# Roof collapse of a wide stamp recess: margin notes in problem form

**Conventions.** An elastic stamp fills $y>0$ and meets a rigid flat substrate. Its recess has width $2w$ and depth $h$, and it is long in the third direction, so the strain is plane. Energies and forces are per unit length. The stamp is treated as a half-space with small surface slopes, its contacts are frictionless, and no external load acts. The plane-strain modulus is $E'=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson's ratio $\nu$. The work of adhesion $W$ is the energy gained per unit area when roof and substrate meet.

A central strip $|x|<a$ of the roof has collapsed. Put $k=a/w$, $k_1=\sqrt{1-k^2}$, and use the modulus convention

$$K(k)=\int_0^1\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}},\qquad K\equiv K(k),\quad K_1\equiv K(k_1).$$

## Note 1. Where the factor $E'/2$ comes from

**Problem.** The stamp surface moves towards the substrate by $u(x)$, without shear traction. Find the normal traction $\sigma$, counted positive in tension.

**Solution.** Take the Airy function $\chi=A(1+qy)e^{-qy}\cos qx$ with $q>0$. It is biharmonic and gives

$$\sigma_{yy}=-Aq^2(1+qy)e^{-qy}\cos qx,\qquad \sigma_{xx}=-Aq^2(1-qy)e^{-qy}\cos qx.$$

The shear stress is proportional to $y$, so it vanishes at the surface. The normal strain is $\varepsilon_{yy}=[\sigma_{yy}-\nu\sigma_{xx}/(1-\nu)]/E'$. Since the displacement vanishes at great depth, the surface movement towards $-y$ is

$$u=\int_0^\infty\varepsilon_{yy}\,dy=-\frac{2Aq}{E'}\cos qx .$$

The $\sigma_{xx}$ term integrates to zero, which is why $\nu$ enters through $E'$ alone. Comparison with $\sigma_{yy}(y=0)=-Aq^2\cos qx$ gives $\sigma=\tfrac12E'q\,u$.

Now let $\varphi$ be the decaying harmonic function in $y>0$ with $\varphi=u$ at $y=0$. For one wave, $\varphi\propto e^{-qy}$, so $qu=-\partial\varphi/\partial y$. Superposing waves gives

$$\sigma(x)=-\frac{E'}{2}\left.\frac{\partial\varphi}{\partial y}\right|_{y=0}.$$

## Note 2. Why elliptic integrals appear

**Problem.** Find the traction on the collapsed strip.

**Solution.** The surface conditions are $\varphi=h$ for $|x|<a$, $\varphi=0$ for $|x|>w$, and $\partial\varphi/\partial y=0$ in the two gaps. With $z=x+iy$, the Schwarz–Christoffel map

$$\zeta(z)=\int_0^{z/a}\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}}$$

sends the half-plane to a rectangle. The collapsed strip becomes the bottom side, from $-K$ to $K$. The gaps become the vertical sides, and the outer contacts together become the top side. The height is

$$\int_1^{1/k}\frac{dt}{\sqrt{(t^2-1)(1-k^2t^2)}}=K_1,$$

as the substitution $t=(1-k_1^2s^2)^{-1/2}$ shows. In the rectangle the potential is linear:

$$\varphi=h\left(1-\frac{\operatorname{Im}\zeta}{K_1}\right).$$

Hence $-\partial\varphi/\partial y=(h/K_1)\operatorname{Re}\zeta'(z)$, and on the collapsed strip

$$\sigma(x)=\frac{E'}{2}\,\frac{hw}{K_1\sqrt{(a^2-x^2)(w^2-x^2)}} .$$

This is tension, to be carried by adhesion. On $|x|>w$ the derivative $\zeta'$ is negative, so the outer contacts are in compression and stay closed without adhesion. In the gaps $0<\varphi<h$, so the remaining opening $h-u$ is positive there.

## Note 3. Where the second factor of one half comes from

**Problem.** Find the total energy $U$ relative to the open recess.

**Solution.** The force on the strip is the integral of the traction:

$$P=\int_{-a}^{a}\sigma\,dx=\frac{E'hK}{K_1}.$$

At fixed $a$, raise the displacement of the strip from zero to $h$. The force grows linearly, so the work is $Ph/2$. The gaps carry no traction and the outer contacts do not move in the normal direction, so neither contributes. Subtracting the adhesion energy of the strip gives

$$\boxed{U=\frac{E'h^2}{2}\,\frac{K(k)}{K(k_1)}-2aW}$$

## Note 4. How the elastic energy grows with the strip

**Problem.** Differentiate $K/K_1$ with respect to $k$.

**Solution.** Let $\mathcal E$ and $\mathcal E_1$ be the complete elliptic integrals of the second kind with moduli $k$ and $k_1$. Then

$$\frac{dK}{dk}=\frac{\mathcal E-k_1^2K}{k\,k_1^2},\qquad \frac{dK_1}{dk}=-\frac{\mathcal E_1-k^2K_1}{k\,k_1^2}.$$

The quotient rule produces the combination $\mathcal EK_1+\mathcal E_1K-KK_1$, which equals $\pi/2$ by Legendre's relation. Therefore

$$\frac{d}{dk}\frac{K}{K_1}=\frac{\pi}{2k\,k_1^2K_1^2}.$$

## Note 5. When $U$ can be negative

**Problem.** Find the depth below which some collapsed width has $U<0$.

**Solution.** Put $a=kw$. Then $U<0$ is equivalent to

$$\frac{E'h^2}{4wW}<g(k),\qquad g(k)=\frac{kK_1}{K}.$$

The question is therefore how large $g$ can become. Note 4 gives

$$\frac{d\ln g}{dk}=\frac1k\left(1-\frac{\pi}{2k_1^2KK_1}\right).$$

The product $k_1^2KK_1$ decreases with $k$. Indeed $K_1$ decreases, and

$$\frac{d(k_1^2K)}{dk}=\frac{\mathcal E-(1+k^2)K}{k}<0$$

because $\mathcal E<K$. The product falls from infinity at $k\to0$ to zero at $k\to1$. So $g$ has a single maximum $g_*$, at the root $k_*$ of $2k_1^2KK_1=\pi$. Numerically, $k_*$ = 0.7374 and $g_*$ = 0.7084. The criterion is

$$\boxed{h<h_c=2\sqrt{\frac{g_*wW}{E'}}}$$

For $h<h_c$ collapse is energetically favoured over the open recess. The critical depth grows as $\sqrt w$.

## Note 6. Why a favoured collapse still has a barrier

**Problem.** Find the stationary collapsed widths and decide which is stable.

**Solution.** Differentiating $U$ with the help of Note 4 gives

$$\frac{\partial U}{\partial k}=E'h^2\,[S(k)-\lambda],\qquad S=\frac{\pi}{4k\,k_1^2K_1^2},\qquad \lambda=\frac{2wW}{E'h^2}.$$

As $k\to0$, $K_1$ grows as $\ln(4/k)$, so $kK_1^2\to0$ and $S\to\infty$. As $k\to1$, $k_1\to0$ and again $S\to\infty$. Between the ends,

$$\frac{d}{dk}\ln(k\,k_1^2K_1^2)=\frac{k_1^2-2\mathcal E_1/K_1}{k\,k_1^2}.$$

The numerator decreases with $k$, because $k_1^2$ falls while $\mathcal E_1/K_1$ rises. It changes sign once, so $S$ has a single minimum $S_m$ = 0.4145, at $k$ = 0.3372.

If $\lambda>S_m$, there are two stationary widths. The energy first rises to a maximum at the smaller one, then falls to a local minimum at the larger one, then rises again. The first maximum is the barrier to starting a collapse from zero width. The larger width is the stable one against changes of $a$. The condition $\lambda>S_m$ reads

$$h<h_m=\sqrt{\frac{2wW}{E'S_m}} .$$

The ratio $h_m/h_c$ is 1.30, which leaves three ranges:

| Depth | Collapsed state |
|---|---|
| $h<h_c$ | local minimum with $U<0$: favoured |
| $h_c<h<h_m$ | local minimum with $U>0$: metastable |
| $h>h_m$ | no local minimum at nonzero width |

## Note 7. A recess of 100 µm

**Problem.** A model elastomer stamp stands in for PDMS, and a rigid flat surface stands in for silicon dioxide. The recess is 100 µm wide and 1.4 µm deep. Assume a Young's modulus of 2 MPa, a Poisson's ratio of 0.5 and a work of adhesion of 0.05 J/m². Does adhesion favour collapse, and how wide is the stable collapsed strip?

**Solution.** The half-width is $w$ = 50 µm, since the formulas use half the recess width. The assumed elastic constants give $E'$ = 2.67 MPa. The two limiting depths are

- $h_c$ = 1.63 µm,
- $h_m$ = 2.13 µm.

The given depth lies below $h_c$, so collapse is favoured. Equivalently, the assumed work of adhesion exceeds the threshold $E'h^2/(4g_*w)$ = 0.0369 J/m².

For the width, $\lambda$ = 0.957. The larger root of $S(k)=\lambda$ is $k$ = 0.816, so the collapsed strip has width $2a$ = 81.6 µm. Each open gap beside it is 9.21 µm wide, and the mean surface slope across it is $h/(w-a)$ = 0.15.

At this width the elastic energy is 3.05 × 10⁻⁶ J/m and the adhesion energy gained is 4.08 × 10⁻⁶ J/m. Their difference is

$U$ = −1.02 × 10⁻⁶ J/m.

The negative sign confirms that the collapsed state lies below the open recess. These values belong to the model with its assumed modulus, Poisson's ratio and work of adhesion.

The relative strip width $k=a/w$ is varied in the plot of $U/(wW)$ for three depths, one from each range in Note 6, with the recess width fixed at 100 µm, $E'$ at 2.67 MPa and $W$ at 0.05 J/m². At the given depth of 1.4 µm the energy passes over a barrier and then falls to a minimum below that of the open recess. At the intermediate depth the minimum lies above zero, and at the largest depth the energy rises throughout, so no minimum remains at nonzero width.

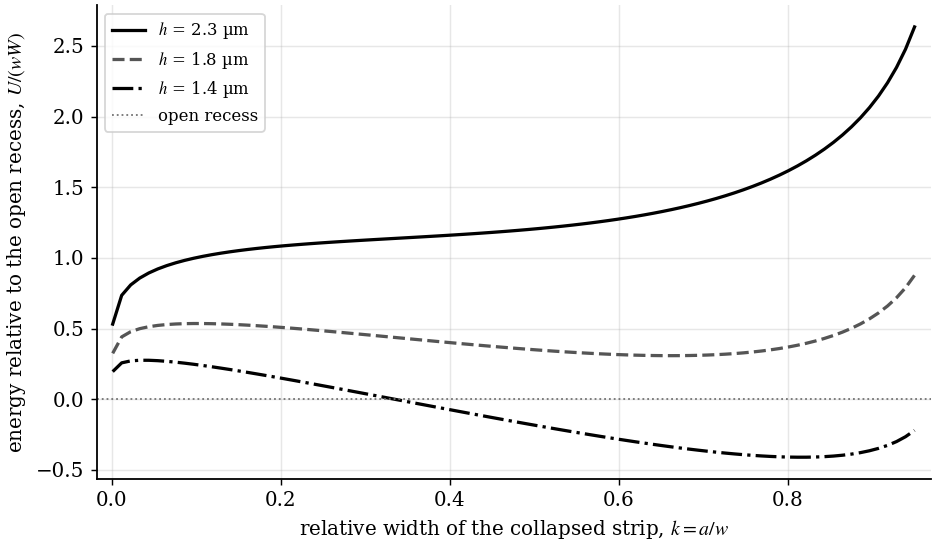

